# Carrier loss from a deep acceptor in n-type silicon

## Result

Let n-type silicon contain shallow donors of density $N_D>0$ and deep acceptors of density $N_t\ge 0$. Under the premises listed below, the equilibrium electron density $n$ is the positive root of

$$
n^2+(N_t+n_1-N_D)\,n-N_Dn_1=0, \qquad (1)
$$

where

$$
n_1=\frac{g_0}{g_-}\,N_c\,e^{-(E_c-E_t)/kT}. \qquad (2)
$$

With $b=N_t+n_1-N_D$ the root is

$$
n=\frac{-b+\sqrt{b^2+4N_Dn_1}}{2}=\frac{2N_Dn_1}{b+\sqrt{b^2+4N_Dn_1}}. \qquad (3)
$$

The carrier loss, which equals the density of negatively charged acceptors, is

$$
\Delta n=N_D-n=\frac{N_t\,n}{n+n_1}\le\frac{N_tN_D}{N_D+n_1}. \qquad (4)
$$

The acceptor density that produces a chosen fractional loss $\delta=\Delta n/N_D$, with $0<\delta<1$, is

$$
N_t=\delta\left(N_D+\frac{n_1}{1-\delta}\right). \qquad (5)
$$

## Premises and conventions

1. The region is uniform, electrically neutral and in thermal equilibrium at temperature $T$, with Fermi level $E_F$. The Boltzmann constant is $k$.
2. All shallow donors are ionised, so their positive charge density is $qN_D$, with $q$ the elementary charge.
3. The electrons in the conduction band are non-degenerate: $n=N_c\,e^{-(E_c-E_F)/kT}$, where $E_c$ is the band edge and $N_c$ the effective density of states.
4. Each deep acceptor is either neutral or singly negative. The two charge states have degeneracies $g_0$ and $g_-$. The acceptors do not interact, and $N_t$ counts the centres that have this level.
5. The level $E_t$ is the energy of the negative state minus that of the neutral state. Degeneracies are not absorbed into $E_t$.
6. Holes are left out of the charge balance. Step 7 bounds the resulting error.

By premise 3, the expression $N_c e^{-(E_c-E_t)/kT}$ is the electron density that would exist with the Fermi level at $E_t$. Thus $n_1$ is that density multiplied by the degeneracy ratio $g_0/g_-$.

## Proof

### Step 1: charge on the acceptors

The negative state holds one electron more than the neutral state. Taking the neutral state as the zero of energy, the grand partition function of one acceptor is

$$
Z=g_0+g_-\,e^{(E_F-E_t)/kT}.
$$

The probability of the negative state is its term divided by $Z$:

$$
f=\frac{g_-e^{(E_F-E_t)/kT}}{g_0+g_-e^{(E_F-E_t)/kT}}
=\frac{1}{1+(g_0/g_-)\,e^{(E_t-E_F)/kT}}.
$$

Dividing (2) by the expression for $n$ in premise 3 gives

$$
\frac{n_1}{n}=\frac{g_0}{g_-}\,e^{(E_t-E_F)/kT}.
$$

The band edge and $N_c$ have cancelled. Substitution into $f$ yields

$$
f=\frac{1}{1+n_1/n}=\frac{n}{n+n_1}. \qquad (6)
$$

Half of the acceptors are therefore charged when $n=n_1$.

### Step 2: neutrality

The negative charge resides on free electrons and on charged acceptors, and the positive charge on donors. Neutrality requires

$$
n+\frac{N_tn}{n+n_1}=N_D. \qquad (7)
$$

Multiplication by the positive quantity $n+n_1$ gives

$$
n^2+n_1n+N_tn=N_Dn+N_Dn_1.
$$

Collecting the terms on the left gives (1). Rearranging (7) gives the equality in (4).

### Step 3: choice of root

The product of the two roots of (1) is $-N_Dn_1<0$. The roots are thus real and of opposite sign, and one of them is positive. The quadratic formula with the positive square root gives the first form in (3). Multiplying its numerator and denominator by $b+\sqrt{b^2+4N_Dn_1}$ gives the second form, because

$$
\left(\sqrt{b^2+4N_Dn_1}-b\right)\left(\sqrt{b^2+4N_Dn_1}+b\right)=4N_Dn_1.
$$

For $b>0$ the second form contains no subtraction after $b$ has been formed.

### Step 4: bounds on the loss

The second term of (7) is non-negative, so $n\le N_D$. The fraction $n/(n+n_1)=1-n_1/(n+n_1)$ increases with $n$. Replacing $n$ by its upper bound $N_D$ gives

$$
\frac{n}{n+n_1}\le\frac{N_D}{N_D+n_1},
$$

which proves the inequality in (4). As $N_t\to0$, (7) gives $n\to N_D$, and the ratio of the two sides of the inequality in (4) tends to one. The right-hand side of (4) is thus both an upper bound on the loss and its first-order term in $N_t$.

Each acceptor removes at most one electron, but the average number removed is $f$. Setting $n=N_D-N_t$ assumes $f=1$, which contradicts (6) at finite $n$ and $n_1>0$.

### Step 5: dependence on acceptor density and level depth

Equation (3) implies $2n+b=\sqrt{b^2+4N_Dn_1}>0$. Differentiating (1) with respect to $N_t$ at fixed $N_D$ and $n_1$ gives

$$
(2n+b)\frac{\partial n}{\partial N_t}+n=0,
\qquad
\frac{\partial n}{\partial N_t}=-\frac{n}{2n+b}<0.
$$

Differentiating with respect to $n_1$ at fixed $N_D$ and $N_t$ gives

$$
(2n+b)\frac{\partial n}{\partial n_1}+n-N_D=0,
\qquad
\frac{\partial n}{\partial n_1}=\frac{N_D-n}{2n+b}\ge0.
$$

By (2), a larger depth $E_c-E_t$ makes $n_1$ smaller at fixed temperature, $N_c$ and degeneracies. For $N_t>0$ a deeper acceptor therefore removes more carriers.

The limits of (3) show the two extremes. When $n_1\to\infty$ at fixed $N_D$ and $N_t$, $b/n_1\to1$ and the second form gives $n\to N_D$: the acceptors are neutral and no carriers are lost. When $n_1\to0$, three cases arise:

- For $N_t<N_D$, $b\to-(N_D-N_t)$, and the first form gives $n\to N_D-N_t$.
- For $N_t=N_D$, $b=n_1$, and division of the first form by $\sqrt{n_1}$ gives $n/\sqrt{n_1}\to\sqrt{N_D}$.
- For $N_t>N_D$, $b\to N_t-N_D>0$, and division of the second form by $n_1$ gives $n/n_1\to N_D/(N_t-N_D)$.

These are limits of the hole-free equation. In the last two cases $n$ tends to zero, and the hole bound of step 7 grows without limit at fixed intrinsic density.

### Step 6: acceptor density for a chosen loss

Solving (7) for $N_t$ gives

$$
N_t=\frac{(N_D-n)(n+n_1)}{n}.
$$

Inserting $n=(1-\delta)N_D$ gives

$$
N_t=\frac{\delta N_D\left[(1-\delta)N_D+n_1\right]}{(1-\delta)N_D}
=\delta\left(N_D+\frac{n_1}{1-\delta}\right),
$$

which is (5). Because $n$ decreases with $N_t$, this value is the largest acceptor density whose fractional loss does not exceed $\delta$.

### Step 7: error from neglecting holes

Let holes also be non-degenerate, with density $p=n_i^2/n$, where $n_i$ is the intrinsic density. Define

$$
F(n)=n+\frac{N_tn}{n+n_1}-N_D.
$$

The hole-free density satisfies $F(n)=0$. With holes included, the density $n_h$ satisfies

$$
F(n_h)=\frac{n_i^2}{n_h}.
$$

The derivative is

$$
F'(n)=1+\frac{N_tn_1}{(n+n_1)^2}\ge1.
$$

Since $F(n_h)>0=F(n)$ and $F$ increases, $n_h>n$. The mean-value theorem and $F'\ge1$ then give

$$
0<n_h-n\le F(n_h)-F(n)=\frac{n_i^2}{n_h}<\frac{n_i^2}{n}. \qquad (8)
$$

The relative correction $(n_h-n)/n$ is thus smaller than $(n_i/n)^2$.

## Numerical illustration: platinum in a diode base

Consider a neutral n-type silicon diode base with $N_D$ = 5 × 10¹³ cm$^{-3}$ at 300 K. Platinum is represented by a model acceptor with assumed density $N_t$ = 10¹⁴ cm$^{-3}$, assumed depth $E_c-E_t$ = 0.23 eV and assumed degeneracies $g_0$ = 1 and $g_-$ = 2. The host has an assumed $N_c$ = 2.8 × 10¹⁹ cm$^{-3}$ and an assumed $n_i$ = 10¹⁰ cm$^{-3}$. The results below belong to this model.

The thermal energy is $kT$ = 25.9 meV. Equation (2) gives

$n_1$ = 1.92 × 10¹⁵ cm$^{-3}$,

and hence

$b$ = 1.97 × 10¹⁵ cm$^{-3}$.

From the second form of (3),

$n$ = 4.758 × 10¹³ cm$^{-3}$.

The carrier loss is $\Delta n$ = 2.42 × 10¹² cm$^{-3}$, a fraction 0.0485 of the donor density. The bound in (4) is 2.54 × 10¹² cm$^{-3}$.

The acceptors outnumber the donors, yet the base remains n-type, because by (6) the charged fraction of the acceptors is 0.0242. The Fermi level lies $kT\ln(N_c/n)$ = 0.343 eV below the conduction-band edge, and so below the acceptor level.

The acceptor depth $E_c-E_t$ is varied in the plot of $n/N_D$ from (3), for four acceptor densities at fixed $T$ = 300 K, $N_D$ = 5 × 10¹³ cm$^{-3}$, $N_c$ = 2.8 × 10¹⁹ cm$^{-3}$, $g_0$ = 1 and $g_-$ = 2. Shallow acceptors leave nearly all carriers in the band, even when they outnumber the donors. With increasing depth the curves for $N_t<N_D$ level off at $1-N_t/N_D$, while those for $N_t\ge N_D$ fall towards zero.

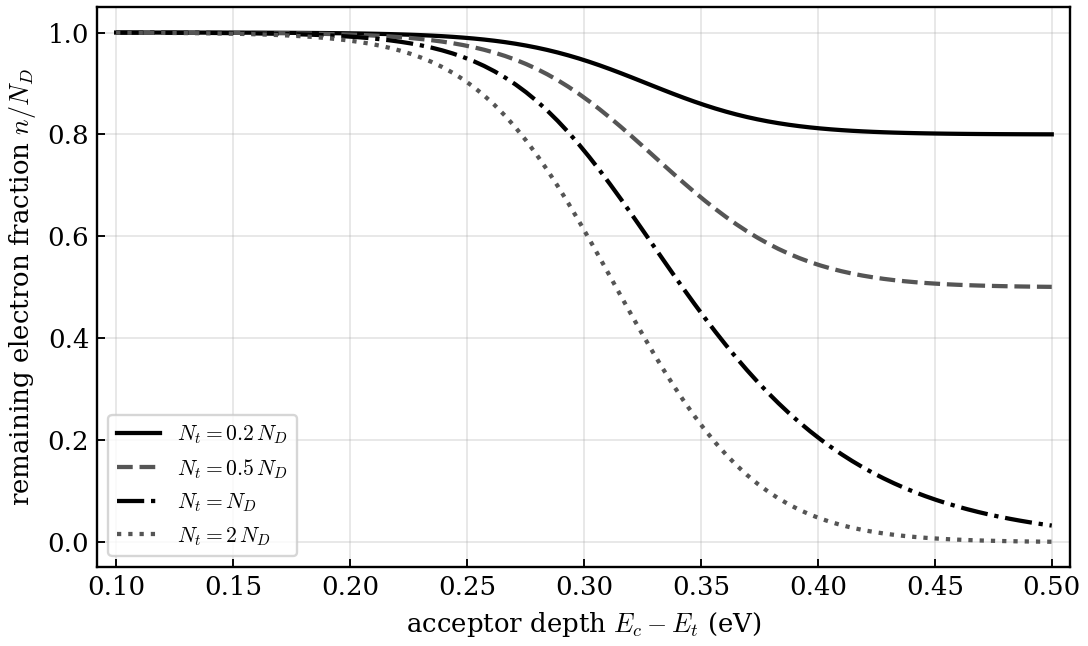

By (8), including holes would raise $n$ by less than 2.10 × 10⁶ cm$^{-3}$.

For a permitted fractional loss $\delta$ = 0.1, equation (5) sets the largest acceptor density at

$N_t$ = 2.18 × 10¹⁴ cm$^{-3}$.